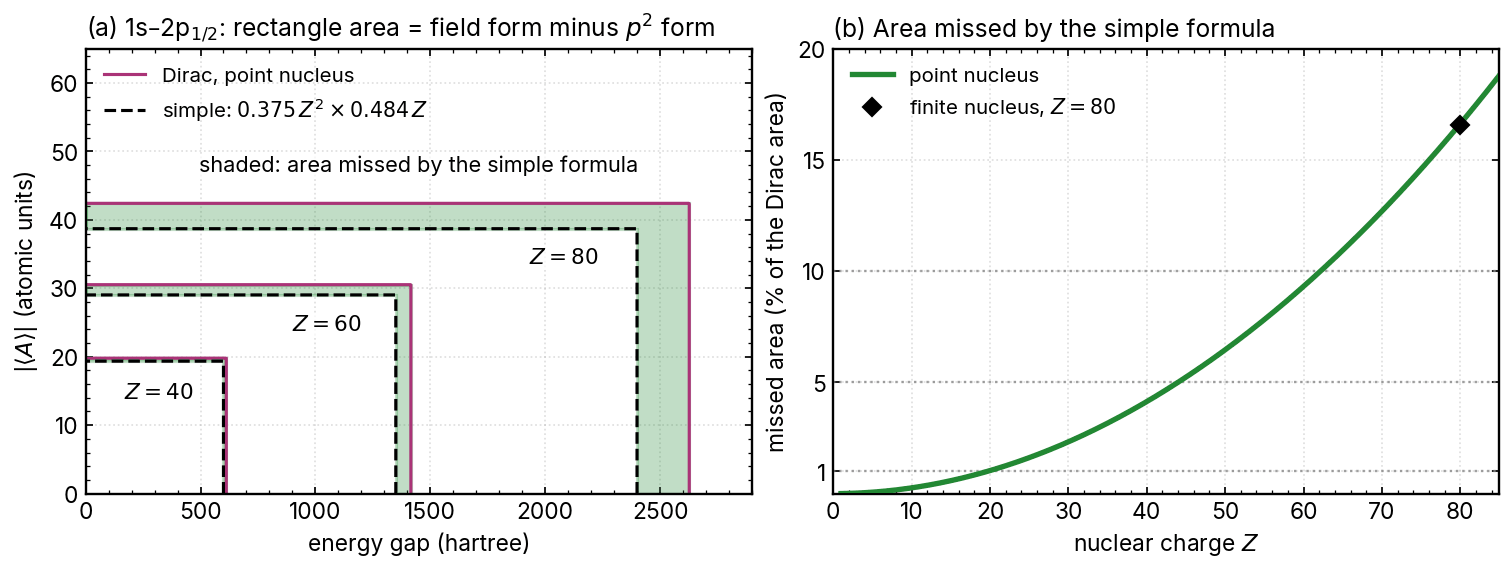

**Figure 1.** Difference between the internal-field and $p^2$ forms of the electron-EDM interaction for the 1s–2p$_{1/2}$ matrix element of hydrogen-like ions, divided by the electron dipole moment $d$. (a) The difference drawn as a rectangle: energy gap times $|\langle A\rangle|$, with $A=\beta\,\boldsymbol\Sigma\cdot\mathbf p$. Solid: Dirac orbitals, point nucleus. Dashed: nonrelativistic limit. (b) Shaded area as a percentage of the Dirac area. Diamond: finite nucleus, rms radius $10^{-4}$ bohr.

The two forms differ by a commutator of $A$ with the Hamiltonian, so their 1s–2p$_{1/2}$ elements differ by the energy gap times $\langle A\rangle$. In the nonrelativistic limit this product is $0.375Z^2\times0.484Z\approx0.18Z^3$ atomic units. The cubic formula is accurate to 1% up to $Z\approx20$ and to 10% up to $Z\approx62$ (Fig. 1b); for a 5% tolerance, the limit is set by the middle dotted line. It always falls below the Dirac result over the plotted range. At $Z=80$ the dashed rectangle is about 9% too narrow and about 9% too low (Fig. 1a). Gap and operator element thus share the error almost equally, and together they miss $1-0.91^2\approx17\%$ of the area. The diamond lies on the point-nucleus curve, so nuclear size has no visible part in this deficit.

The range can be extended with one coefficient. The leading relativistic correction scales as $(Z/137)^2$, and the 10% crossing fixes its prefactor at $0.10/(62/137)^2\approx0.49$. The same coefficient gives 16.7% at $Z=80$, in line with the diamond. Dividing the cubic formula by $1-0.49(Z/137)^2$ therefore reproduces the Dirac difference to well within 1% up to $Z=85$, the end of the curve. This estimate applies to the difference between the forms, not to either matrix element alone.